\section*{Effective F/C ratio of a C$_4$F$_6$/CHF$_3$ blend: a wrong count and its repair}

My first calculation below is wrong: it counts the hydrogen of CHF$_3$ once as part of the molecule and a second time as added H$_2$. Its lines are tagged W and its results carry a tilde. The quantity I want is the ratio of fluorine to carbon atoms left for film growth when a blend of C$_4$F$_6$ and CHF$_3$ etches high-aspect-ratio oxide, after hydrogen and the etched solid have taken their share.

\subsection*{Premises and notation}

By a feed molecule I mean a carbon-bearing molecule $\mathrm{C}_{a_i}\mathrm{F}_{b_i}\mathrm{H}_{c_i}$. The mole fractions $x_i$ add up to 1 over these molecules, with H$_2$ left out of the sum, and I state every amount per feed molecule. The mean numbers of carbon, fluorine and hydrogen atoms in a feed molecule are
\begin{equation}
\bar a=\sum_i x_i a_i,\qquad \bar b=\sum_i x_i b_i,\qquad \bar c=\sum_i x_i c_i .
\label{eq:means}
\end{equation}
A separate gas line adds $h$ molecules of H$_2$ per feed molecule. The loading $s$ is the rate at which silicon atoms are removed from the whole wafer, divided by the rate at which feed molecules enter. I write the etched solid as $\mathrm{SiO}_q$, with $q=0$ for silicon and $q=2$ for the oxide.

My model is a steady-state atom balance over the whole reactor, with these premises:
\begin{enumerate}
\item The feed, the H$_2$ line and the etched solid are the sole sources of atoms.
\item All hydrogen leaves as HF.
\item All etched silicon leaves as SiF$_4$, and all oxygen released with it leaves as CO.
\item The remaining $n_{\mathrm F}$ fluorine and $n_{\mathrm C}$ carbon atoms form the pool available for film growth. The effective ratio is that of the pool, $R=n_{\mathrm F}/n_{\mathrm C}$.
\item The loading is prescribed and stays fixed when I vary the gases. The number, depth and aspect ratio of the holes enter through $s$ alone.
\end{enumerate}

With a mole fraction $x$ of CHF$_3$ and $1-x$ of C$_4$F$_6$, Eq.~\eqref{eq:means} gives
\begin{equation}
\bar a=4(1-x)+x=4-3x,\qquad \bar b=6(1-x)+3x=6-3x,\qquad \bar c=x .
\label{eq:blend}
\end{equation}
My working point is oxide with $x=0.6$, $h=0.05$ and an assumed loading $s=0.1$. All numerical results below belong to this model and to that assumed loading.

\subsection*{The wrong attempt}

I start with the feed. Each hydrogen atom bound in a feed molecule takes one fluorine atom away as HF, so the net fluorine of the feed is
\begin{equation}
b_{\mathrm{net}}=\bar b-\bar c=6-4x .
\tag{W1}\label{eq:w1}
\end{equation}
Next I collect the hydrogen scavenger. One CHF$_3$ molecule holds as much hydrogen as half a molecule of H$_2$, so the total supply, expressed as H$_2$, is
\begin{equation}
h_{\mathrm{tot}}=h+\frac{\bar c}{2}=h+\frac{x}{2} .
\tag{W2}\label{eq:w2}
\end{equation}
Each H$_2$ removes two fluorine atoms and each silicon atom removes four. I subtract both from the net fluorine:
\begin{equation}
\tilde n_{\mathrm F}=b_{\mathrm{net}}-2h_{\mathrm{tot}}-4s \qquad\text{(wrong)}.
\tag{W3}\label{eq:w3}
\end{equation}
The solid releases $qs$ oxygen atoms, each of which takes one carbon atom, so $\bar a-qs$ carbon atoms remain. Dividing, I obtain
\begin{equation}
\tilde R=\frac{\bar b-2\bar c-2h-4s}{\bar a-qs}
=\frac{6-5x-2h-4s}{4-3x-qs} \qquad\text{(wrong)}.
\tag{W4}\label{eq:w4}
\end{equation}
For the oxide, differentiation with respect to the blend fraction gives
\begin{equation}
\frac{\partial\tilde R}{\partial x}=-\frac{2+6h+2s}{(4-3x-2s)^2} \qquad\text{(wrong)},
\tag{W5}\label{eq:w5}
\end{equation}
which is negative for all $h\ge0$ and $s\ge0$.

My wrong answer is therefore $\tilde R=1.250$ at the working point, against 1.447 for C$_4$F$_6$ with the same $h$ and $s$. It tells me that replacing C$_4$F$_6$ by CHF$_3$ makes the pool poorer in fluorine relative to carbon, whatever the hydrogen flow and the loading.

\subsection*{The symptom: the same atoms give two answers}

At $x=0$, Eq.~\eqref{eq:w4} becomes $(6-2h-4s)/(4-qs)$, which is what I get by counting the atoms of C$_4$F$_6$, H$_2$ and the solid directly. This check has $\bar c=0$, so it says nothing about how I treated bound hydrogen.

At the other end I take pure CHF$_3$ with no added hydrogen and no etching: $x=1$ and $h=s=0$. Equation~\eqref{eq:w4} gives $\tilde R=1$. But removing one HF from CHF$_3$ leaves one carbon atom and two fluorine atoms,
\begin{equation}
\mathrm{CHF_3}=\mathrm{HF}+\mathrm{CF_2},
\label{eq:cf2}
\end{equation}
read as an identity between atom counts. The ratio has to be 2.

The attempt also contradicts itself. Two molecules of CHF$_3$ contain two carbon, six fluorine and two hydrogen atoms, and so does one C$_2$F$_6$ together with one H$_2$. My premises refer to atoms and make no use of the molecule in which an atom arrives, so these two supplies must give the same ratio. For the second I put $\bar a=2$, $\bar b=6$, $\bar c=0$, $h=1$ and $s=0$ into the general form of Eq.~\eqref{eq:w4} and find $(6-2)/2=2$. Regrouping the atoms has doubled my answer.

To locate the fault I audit the hydrogen. The fluorine that is neither in the pool nor in SiF$_4$ must be in HF, so the attempt implies
\begin{equation}
\tilde n_{\mathrm{HF}}=\bar b-4s-\tilde n_{\mathrm F}=2\bar c+2h
\label{eq:hfwrong}
\end{equation}
molecules of HF. The gases supply $\bar c+2h$ hydrogen atoms, and the difference is
\begin{equation}
\tilde n_{\mathrm{HF}}-(\bar c+2h)=\bar c .
\label{eq:excess}
\end{equation}
At the working point 1.30 hydrogen atoms leave per feed molecule while 0.70 enter. The attempt creates hydrogen. The excess is independent of $h$, $s$ and $q$ and equals the hydrogen bound in the feed, which directs me to the places where $\bar c$ enters.

\subsection*{The faulty line}

The bound hydrogen enters in Eqs.~\eqref{eq:w1} and \eqref{eq:w2}. Each of them is a legitimate definition: the first is the fluorine left after the bound hydrogen has reacted, and the second is all the hydrogen written as H$_2$. The fault is in Eq.~\eqref{eq:w3}, which uses both at once. Written out, that line is
\begin{equation}
\tilde n_{\mathrm F}=\bar b-\underbrace{\bar c}_{\text{from }b_{\mathrm{net}}}
-\underbrace{\bar c}_{\text{from }2h_{\mathrm{tot}}}-2h-4s .
\label{eq:twice}
\end{equation}
The hydrogen atom of CHF$_3$ has already left as HF in Eq.~\eqref{eq:w1}, and in Eq.~\eqref{eq:w3} I let it take a second fluorine atom.

I may charge the bound hydrogen to the feed molecule and subtract the H$_2$ of the separate line. Or I may keep the gross fluorine of the feed and subtract all the hydrogen. The two ways agree:
\begin{equation}
b_{\mathrm{net}}-2h-4s=\bar b-2h_{\mathrm{tot}}-4s=\bar b-\bar c-2h-4s .
\label{eq:ledgers}
\end{equation}
In a formula that already contains $-\bar c$, the symbol $h$ must therefore mean the H$_2$ that is fed as H$_2$.

\subsection*{The mended derivation}

This time I write one conservation equation for each element, with products on the left and sources on the right, so that each source atom appears once:
\begin{equation}
\begin{aligned}
\text{H:}&\quad & n_{\mathrm{HF}}&=\bar c+2h,\\
\text{Si:}&\quad & n_{\mathrm{SiF_4}}&=s,\\
\text{O:}&\quad & n_{\mathrm{CO}}&=qs,\\
\text{F:}&\quad & n_{\mathrm{HF}}+4n_{\mathrm{SiF_4}}+n_{\mathrm F}&=\bar b,\\
\text{C:}&\quad & n_{\mathrm{CO}}+n_{\mathrm C}&=\bar a .
\end{aligned}
\label{eq:balances}
\end{equation}
The first three equations fix the volatile products. Inserting them in the last two gives $n_{\mathrm F}=\bar b-\bar c-2h-4s$ and $n_{\mathrm C}=\bar a-qs$, and hence
\begin{equation}
R=\frac{\sum_i x_i b_i-\sum_i x_i c_i-2h-4s}{\sum_i x_i a_i-qs} .
\label{eq:result}
\end{equation}
This holds under the five premises, provided that $n_{\mathrm F}\ge0$ and $n_{\mathrm C}>0$. A negative $n_{\mathrm F}$ would mean that the feed lacks the fluorine to carry off all hydrogen as HF and all silicon as SiF$_4$.

For a silicon load no oxygen is released, the whole feed carbon stays in the pool, and
\begin{equation}
R\big|_{q=0}=\frac{\sum_i x_i b_i-\sum_i x_i c_i-2h-4s}{\sum_i x_i a_i} .
\label{eq:silicon}
\end{equation}
For my blend on oxide I set $q=2$ and use Eq.~\eqref{eq:blend}:
\begin{equation}
R=\frac{6-4x-2h-4s}{4-3x-2s}=2-\frac{2(1-x+h)}{4-3x-2s} .
\label{eq:oxide}
\end{equation}

Now I repeat the checks that failed. Pure CHF$_3$ with $h=0$ gives $R=2$, in agreement with Eq.~\eqref{eq:cf2}. It does so for every $s<1/2$, because each SiO$_2$ unit takes four fluorine and two carbon atoms, the same proportion that this pool already has. The hydrogen balance closes by the first line of Eq.~\eqref{eq:balances}.

For the regrouping check I replace the $x$ molecules of CHF$_3$ by $x/2$ of C$_2$F$_6$ and $x/2$ of H$_2$. The number of carbon-bearing molecules falls from 1 to $g=1-x/2$, so the amounts per new feed molecule are
\begin{equation}
\bar a'=\frac{4-3x}{g},\quad \bar b'=\frac{6-3x}{g},\quad \bar c'=0,\quad
h'=\frac{h+x/2}{g},\quad s'=\frac{s}{g} .
\label{eq:regroup}
\end{equation}
In Eq.~\eqref{eq:result} the factor $g$ cancels, and with $q=2$ I recover Eq.~\eqref{eq:oxide} for every blend. Here I do count the hydrogen of CHF$_3$ as added H$_2$, and the count is right because $\bar c'$ has become zero at the same time.

The mended slope on oxide is
\begin{equation}
\frac{\partial R}{\partial x}=\frac{3R-4}{4-3x-2s}=\frac{2-6h-4s}{(4-3x-2s)^2} .
\label{eq:slope}
\end{equation}
The first form follows from the atoms exchanged: replacing one C$_4$F$_6$ by one CHF$_3$ removes three carbon atoms and, net of HF, four fluorine atoms from the pool. The ratio therefore rises if it is above $4/3$. The wrong attempt removes five fluorine atoms in the same exchange and so moves this threshold to $5/3$. The common starting value at $x=0$, 1.447, lies between the two thresholds, and the two calculations leave it in opposite directions.

By the second form of Eq.~\eqref{eq:slope}, $R$ rises with $x$ whenever $3h+2s<1$. At the working point $3h+2s=0.35$. With this $h$ and $s$, no admixture of CHF$_3$ lowers the ratio below its value for C$_4$F$_6$.

The mended ratio $R$ and the wrong ratio $\tilde R$ are compared in the figure across the whole blend range, on oxide with $h=0.05$ and $s=0.1$. Both start at 1.447, and each moves away from its own threshold: $R$ starts above $4/3$ and rises to 1.875 for pure CHF$_3$, while $\tilde R$ starts below $5/3$ and falls to 0.625. Counting the bound hydrogen twice thus reverses the trend at every blend fraction.

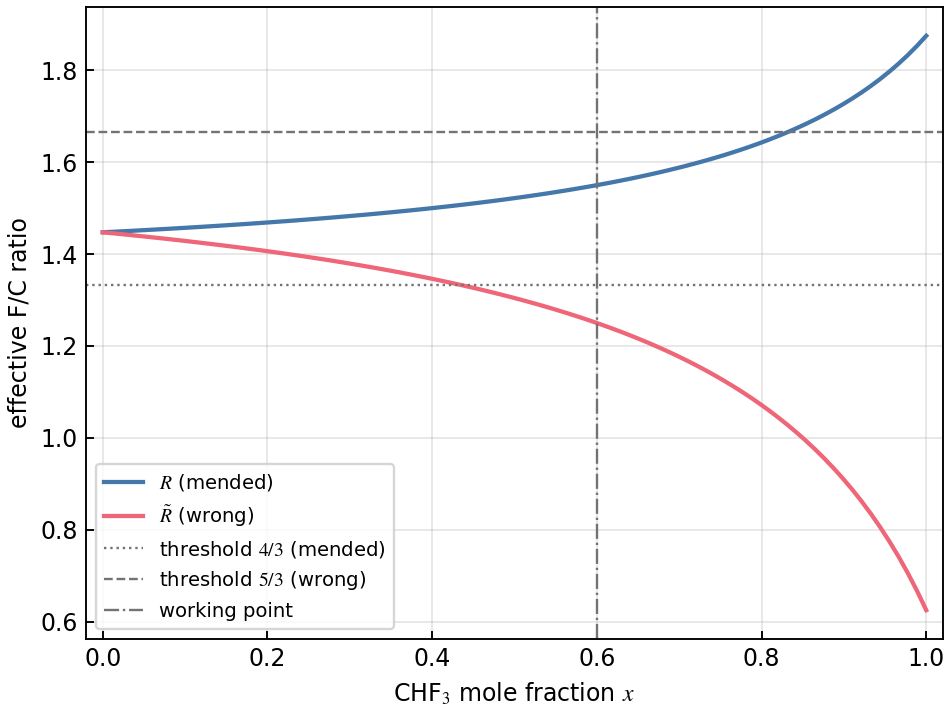

\subsection*{Size of the error for the blend on oxide}

Subtracting Eq.~\eqref{eq:w4} from Eq.~\eqref{eq:result}, and then inserting the blend with $q=2$, I find the deficit
\begin{equation}
\Delta=R-\tilde R=\frac{\bar c}{\bar a-qs}=\frac{x}{4-3x-2s} .
\label{eq:delta}
\end{equation}
For $n_{\mathrm F}>0$ the relative error is
\begin{equation}
\varepsilon=\frac{\Delta}{R}=\frac{\bar c}{n_{\mathrm F}}=\frac{x}{6-4x-2h-4s} .
\label{eq:eps}
\end{equation}
Both vanish at $x=0$ and grow with $x$, since their numerators rise while their denominators fall. Added H$_2$ leaves $\Delta$ unchanged but increases $\varepsilon$, because the same miscounted fluorine is taken from a smaller pool.

At the working point the pool holds 3.10 fluorine and 2.00 carbon atoms per feed molecule, so $R=1.550$. The attempt kept 2.50 fluorine atoms and gave 1.250, which is too low by 0.300, or 19.4\,\%. This error is larger than the whole effect of blending, since going from $x=0$ to $x=0.6$ raises $R$ by 0.103. The slope at the working point is $+0.325$, where Eq.~\eqref{eq:w5} gave $-0.625$.

Across the blend range, with $h=0.05$ and $s=0.1$, both $n_{\mathrm F}$ and $n_{\mathrm C}$ stay positive, and the two calculations compare as follows.
\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $R$ (mended) & $\tilde R$ (wrong) & $\Delta$ & $\varepsilon$ (\%)\\
\hline
$0$ & 1.447 & 1.447 & 0 & 0\\
$1/4$ & 1.475 & 1.393 & 0.082 & 5.6\\
$1/2$ & 1.522 & 1.304 & 0.217 & 14.3\\
$3/4$ & 1.613 & 1.129 & 0.484 & 30.0\\
$1$ & 1.875 & 0.625 & 1.250 & 66.7\\
\hline
\end{tabular}
\end{center}

The relative error does not depend on the carbon removed as CO, because $q$ has cancelled in Eq.~\eqref{eq:eps}. For a silicon load with the same $x$, $h$ and $s$ as at the working point, Eq.~\eqref{eq:silicon} gives 1.409 and the attempt gives 1.136, again too low by 19.4\,\%.

Finally I carry the error into the choice of a hydrogen flow. Solving Eq.~\eqref{eq:oxide} for the addition that produces a target ratio $R_*$ on oxide, and doing the same with Eq.~\eqref{eq:w4}, gives
\begin{equation}
h_*=\frac{6-4x-4s-R_*(4-3x-2s)}{2},\qquad \tilde h_*=h_*-\frac{x}{2} .
\label{eq:dose}
\end{equation}
The wrong prescription falls short by half a molecule of H$_2$ for every CHF$_3$, which is the amount credited a second time in Eq.~\eqref{eq:w3}. For a target $R_*=1.2$ at the working blend and loading I need $h_*=0.40$, whereas the attempt prescribes $\tilde h_*=0.10$. With that smaller addition the pool would have the ratio $R_*+\Delta=1.50$ instead of 1.2.